# Series-resistance correction in transistor nanoprobing

**1. Two sets of voltages.** An n-channel transistor is contacted by probes at source, drain and gate. The source lead is grounded at the instrument, which applies $V_G$ to the gate lead and $V_D\ge 0$ to the drain lead. It reads the current $I$, counted positive into the drain. Between instrument and channel lie a resistance $R_s$ on the source side and a resistance $R_d$ on the drain side, each the sum of the probe, contact and access resistances of that side. Write $R_T=R_s+R_d$ and take $R_T>0$. The internal voltages $V_{gs}$ and $V_{ds}$ are those of the gate and of the drain end of the channel, measured from the source end of the channel.

**2. The premises.**

- (a) The device is in a steady state at fixed temperature. The channel current is a continuously differentiable function $f(V_{gs},V_{ds})$, with $f(V_{gs},0)=0$.
- (b) No current flows into the gate or the body. The same current therefore passes through $R_d$, the channel and $R_s$, and no voltage is lost in the gate probe.
- (c) There is no body effect. A grounded body lies at $-IR_s$ relative to the internal source, and $f$ is taken to be independent of this voltage.
- (d) $R_s$ and $R_d$ are non-negative constants, independent of current and gate voltage.
- (e) The intrinsic transconductance and output conductance, defined below, are non-negative.

$$g_m=\left(\frac{\partial f}{\partial V_{gs}}\right)_{V_{ds}},\qquad g_d=\left(\frac{\partial f}{\partial V_{ds}}\right)_{V_{gs}}.$$

**3. Why the measured current has derivatives.** By Ohm's law the internal source lies at $IR_s$ and the internal drain at $V_D-IR_d$. Subtracting the internal source potential from the gate and internal drain potentials gives

$$V_{gs}=V_G-IR_s,\qquad V_{ds}=V_D-IR_T. \tag{1}$$

The current thus stands on both sides of its own equation,

$$I=f(V_G-IR_s,\;V_D-IR_T). \tag{2}$$

Let $F(I)$ be the left side minus the right side, at fixed applied voltages. By the chain rule its slope is

$$N=\frac{\partial F}{\partial I}=1+g_mR_s+g_dR_T, \tag{3}$$

and premises (d) and (e) give $N\ge1$.

Take $V_D>0$. At $I=0$ we have $F=-f(V_G,V_D)\le0$, because $f$ vanishes at $V_{ds}=0$ and does not decrease with $V_{ds}$. At $I=V_D/R_T$ the internal drain voltage is zero, so $F=V_D/R_T>0$. A continuous, strictly increasing $F$ has one root between these limits, and this root is the operating point. Since $N\neq0$, the implicit function theorem makes it a differentiable function $I(V_G,V_D)$. At $V_D=0$ the root is $I=0$, and derivatives with respect to $V_D$ are taken from above.

**4. What is held fixed.** The instrument controls the applied voltages, so the measured conductances are

$$G_m=\left(\frac{\partial I}{\partial V_G}\right)_{V_D},\qquad G_d=\left(\frac{\partial I}{\partial V_D}\right)_{V_G}.$$

The differential of the channel current is $dI=g_m\,dV_{gs}+g_d\,dV_{ds}$. Inserting the differentials of (1) gives

$$dI=g_m\,(dV_G-R_s\,dI)+g_d\,(dV_D-R_T\,dI).$$

Collecting the terms in $dI$ on the left produces the factor (3):

$$N\,dI=g_m\,dV_G+g_d\,dV_D.$$

Setting first $dV_D=0$ and then $dV_G=0$ gives the result,

$$\boxed{G_m=\frac{g_m}{1+g_mR_s+g_d(R_s+R_d)}},\qquad G_d=\frac{g_d}{1+g_mR_s+g_d(R_s+R_d)}. \tag{4}$$

Here $g_m$ and $g_d$ are evaluated at the internal bias (1). No expansion in the resistances was made, so (4) holds for resistances of any size under premises (a) to (e).

**5. Why the source resistance appears twice.** A rise of the internal source potential lowers both $V_{gs}$ and $V_{ds}$, whereas a drop across $R_d$ lowers $V_{ds}$ and leaves $V_{gs}$ unchanged. Accordingly $N=1+(g_m+g_d)R_s+g_dR_d$. Differentiating (1) at fixed $V_D$ and using (4) shows how a gate step is passed on:

$$\frac{\partial V_{gs}}{\partial V_G}=\frac{1+g_dR_T}{N},\qquad \frac{\partial V_{ds}}{\partial V_G}=-\frac{g_mR_T}{N}.$$

Holding $V_D$ fixed therefore does not hold $V_{ds}$ fixed, and this is how $g_d$ enters a measurement of transconductance.

For $g_m>0$ the reciprocal of the first equation in (4) is

$$\frac1{G_m}=\frac1{g_m}+R_s+\frac{g_d}{g_m}R_T. \tag{5}$$

It follows that $G_mR_s<1$, however large $g_m$ is. The common denominator in (4) also gives $G_m/G_d=g_m/g_d$ for $g_d>0$: the ratio of the two readings is the intrinsic voltage gain at the internal bias.

**6. Turning the result round.** A correction must be written in terms of the readings. Multiply the two equations (4) by $R_s$ and $R_T$ respectively and add them:

$$G_mR_s+G_dR_T=\frac{N-1}{N},\qquad\text{so}\qquad \frac1N=1-G_mR_s-G_dR_T.$$

With $g_m=NG_m$ and $g_d=NG_d$ this gives

$$g_m=\frac{G_m}{1-G_mR_s-G_dR_T},\qquad g_d=\frac{G_d}{1-G_mR_s-G_dR_T}. \tag{6}$$

Both readings must belong to the same operating point. The denominator equals $1/N$ and is positive, so a zero or negative value contradicts either the premises or the resistances inserted.

Dropping the term in $G_d$ gives a shortened correction $\tilde g_m$. By (5),

$$\tilde g_m=\frac{G_m}{1-G_mR_s}=\frac{1}{1/G_m-R_s}=\frac{g_m}{1+g_dR_T}. \tag{7}$$

It falls short of $g_m$ by the fraction $g_dR_T/(1+g_dR_T)$.

The effect of errors $\delta R_s$ and $\delta R_d$ in the resistances follows from the logarithmic derivative of (6) at fixed readings. To first order,

$$\frac{\delta g_m}{g_m}=N(G_m+G_d)\,\delta R_s+NG_d\,\delta R_d=(g_m+g_d)\,\delta R_s+g_d\,\delta R_d. \tag{8}$$

**7. The bias to which the corrected value belongs.** Let $g_m^0=g_m(V_G,V_D)>0$ be the transconductance of the same channel without series resistance, at the same applied voltages. Then

$$\frac{G_m}{g_m^0}=\frac{g_m(V_{gs},V_{ds})}{g_m(V_G,V_D)}\cdot\frac1N.$$

The first factor comes from the shift of the operating point and the second from the feedback on a small signal. Equation (6) removes the second factor. The first is accounted for by assigning the corrected value to the internal voltages (1).

**8. A contact that is not ohmic.** For this comment alone, replace premise (d) by voltage drops $\varphi_s(I)$ and $\varphi_d(I)$ that are continuously differentiable, non-decreasing and zero at $I=0$. Then

$$V_{gs}=V_G-\varphi_s(I),\qquad V_{ds}=V_D-\varphi_s(I)-\varphi_d(I).$$

The differentials are those of comment 4 with the slopes $d\varphi_s/dI$ and $d\varphi_d/dI$ in place of $R_s$ and $R_d$. Equations (4) and (6) therefore hold with these differential resistances, while the internal bias is found from the drops themselves.

**9. Finding the difference of the resistances.** Add the premise that the channel is symmetric: the same $f$ describes it when source and drain exchange roles. Leave the probes in place and exchange the leads, so that $R_d$ now lies on the grounded side. Keep $V_D$, and adjust the gate to the value $V_G'$ that restores the current $I$.

Since $I$ and $R_T$ are unchanged, so is $V_{ds}$. For $g_m>0$, equal currents at equal $V_{ds}$ require equal $V_{gs}$, so $V_G-IR_s=V_G'-IR_d$. The internal bias, and with it $g_m$ and $g_d$, is the same in both connections. Write (5) for each, with $G_m'$ the reading after the exchange, and subtract. The intrinsic terms cancel, and the two relations give

$$R_s-R_d=\frac{V_G-V_G'}{I}=\frac1{G_m}-\frac1{G_m'}. \tag{9}$$

**10. The sum needs a model of the channel.** Count an equal part $r$ of each series resistance as belonging to the transistor. By comments 3 and 4 the enlarged transistor again satisfies (a) and (e), and it is still symmetric. Every terminal reading is unchanged, although $R_T$ has fallen by $2r$. A further premise on the form of $f$ is thus needed to fix $R_T$.

Take a square-law channel with gain factor $k>0$, threshold voltage $V_t$ and a coefficient $\sigma>0$ for the lowering of the threshold by the drain. Its overdrive is $u=V_{gs}-V_t+\sigma V_{ds}$. The current is zero for $u\le0$, and for $u>0$ it is

$$f=\begin{cases}k\left(uV_{ds}-\tfrac12V_{ds}^2\right), & V_{ds}\le u\quad\text{(triode)},\\[2pt] \tfrac12ku^2, & V_{ds}\ge u\quad\text{(saturation)}.\end{cases} \tag{10}$$

Differentiation gives $g_m=kV_{ds}$ and $g_d=k[u-(1-\sigma)V_{ds}]$ on the triode branch, and $g_m=ku$ and $g_d=\sigma ku$ in saturation. These are non-negative and agree at $V_{ds}=u$, as (a) and (e) require.

At $V_D=0$ the current vanishes, so $g_m=0$ and $g_d=kx$, where $x=V_G-V_t>0$. The second equation in (4) then gives the on-resistance

$$R_{\rm on}=\frac1{G_d}=R_T+\frac1{kx}.$$

The product $xR_{\rm on}=xR_T+1/k$ is linear in $x$. With $V_t$ known, readings at two gate voltages give its slope,

$$R_T=\frac{x_2R_{{\rm on},2}-x_1R_{{\rm on},1}}{x_2-x_1}. \tag{11}$$

**11. A check by direct solution.** Define $u_0=V_G-V_t+\sigma V_D$ and $R_*=R_s+\sigma R_T$. Equation (1) gives $u=u_0-IR_*$. In saturation $I=\tfrac12ku^2$, so $\tfrac12kR_*u^2+u-u_0=0$. The positive root and the current are

$$u=\frac{\sqrt{1+2kR_*u_0}-1}{kR_*},\qquad I=\frac{u_0-u}{R_*}. \tag{12}$$

The factor (3) becomes $N=1+kuR_*=\sqrt{1+2kR_*u_0}$, and (12) gives $\partial u/\partial u_0=1/N$. Differentiating the explicit current with respect to $V_G$ therefore yields

$$G_m=\frac{1}{R_*}\left(1-\frac1N\right)=\frac{ku}{N},$$

which is (4) with $g_m=ku$.

**12. Numerical illustration: a degraded source contact.** Model a planar silicon transistor by (10), with the assumed parameters $k$ = 2 mA/V², $V_t$ = 0.4 V and $\sigma$ = 0.1. Assume $R_s$ = 0.8 kΩ for the degraded source side and $R_d$ = 0.2 kΩ for the drain side. All values below are the model's.

The gate is set to $V_G$ = 1.2 V, and the device is read at two drain voltages. At the higher one $V_{ds}>u$, and the operating point follows from (12). At the lower one $V_{ds}<u$, and it is the root of (2) on the triode branch. The readings follow from (4).

| Quantity | $V_D$ = 1.2 V | $V_D$ = 0.1 V |
|---|---|---|
| $I$ (mA) | 0.358 | 0.0596 |
| $V_{gs}$ (V) | 0.914 | 1.15 |
| $V_{ds}$ (V) | 0.842 | 0.0404 |
| $u$ (V) | 0.598 | 0.756 |
| $g_mR_s$ | 0.957 | 0.0647 |
| $g_dR_T$ | 0.120 | 1.44 |
| $N$ | 2.08 | 2.50 |
| Reading $G_m$ (mS) | 0.576 | 0.0323 |
| Reading $G_d$ (mS) | 0.0576 | 0.575 |
| Corrected $g_m$, by (6) (mS) | 1.20 | 0.0809 |
| Shortened $\tilde g_m$, by (7) (mS) | 1.07 | 0.0332 |
| Resistance-free $g_m^0$ (mS) | 1.84 | 0.200 |

The resistances needed in (6) can be recovered from terminal readings. At gate voltages of 0.8 V and 1.2 V the on-resistances are 2.250 kΩ and 1.625 kΩ, so (11) gives $R_T$ = 1 kΩ. With the leads exchanged at the higher drain voltage, the current is restored at $V_G'$ = 0.985 V, where $G_m'$ = 0.880 mS. Either form of (9) gives $R_s-R_d$ = 0.600 kΩ. Half the sum and half the difference of these two results return $R_s$ = 0.800 kΩ and $R_d$ = 0.200 kΩ, which identifies the source as the degraded side.

At $V_D$ = 1.2 V, $g_mR_s$ is the larger of the two resistive terms in $N$, and the shortened correction is 11 % too low. At $V_D$ = 0.1 V, $g_dR_T$ is the larger, and the shortened correction is 59 % too low. By (8), overestimating $R_s$ by 0.05 kΩ would raise the corrected saturation value by 6.6 % to first order.

The corrections (6) and (7) are plotted against $V_D$, together with the reading $G_m$ and the resistance-free $g_m^0$, at fixed $V_G$ = 1.2 V, $R_s$ = 0.8 kΩ and $R_d$ = 0.2 kΩ. At small $V_D$ the shortened correction barely lifts the reading, whereas in saturation, to the right of the line $V_{ds}=u$, it recovers most of the difference between $G_m$ and $g_m$. The gap that remains between $g_m$ and $g_m^0$ is the shift of the operating point described in comment 7.

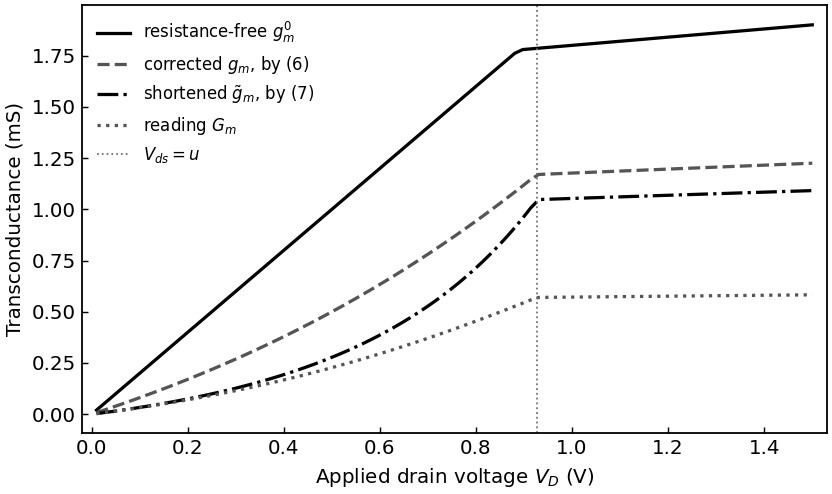

The saturation reading of 0.576 mS thus corresponds to an intrinsic transconductance of 1.20 mS at $V_{gs}$ = 0.914 V and $V_{ds}$ = 0.842 V. This is below the resistance-free value of 1.84 mS because the series drops have reduced the overdrive from 0.920 V to 0.598 V.